# Reading a potential switched on

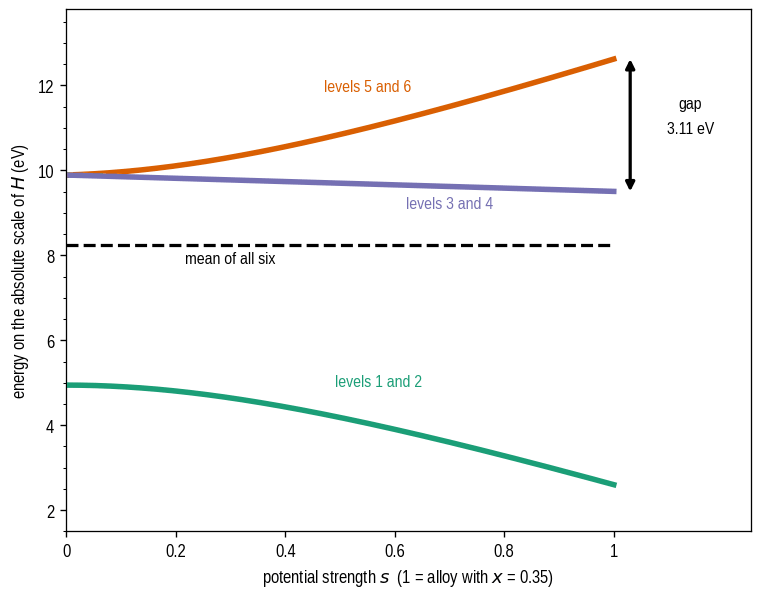

Six plane waves at the zone-boundary point X model a diamond-type alloy, with composition $x$, by an averaged pseudopotential. The setting $s$ multiplies every coupling between waves; their kinetic energies stay fixed. Only $s=1$ represents the alloy.

## Start left, then read shapes

At $s=0$, count the levels at each starting energy: two waves lie below four. Follow levels 3 and 4. Their straight descent marks combinations that mix only within the upper four waves. By $s=1$ they have dropped about 0.4 eV. That mixing alone would raise their partners equally, opening a gap of about 0.8 eV.

The arrow shows 3.11 eV. The missing 2.3 eV must come from coupling to the lower pair, which bends the orange curve upwards. Check it on the green curve: how far does it sink between the two ends? The match is exact in this model, because the couplings cannot move the dashed mean. What one pair gains, the others lose.

## Change the other setting

The number of waves matters too. With the full basis, the same gap at X becomes 3.88 eV. So six waves expose the mechanism, but the gap's size needs more.

Time and hardware: a run of the calculation behind this took 4.7 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
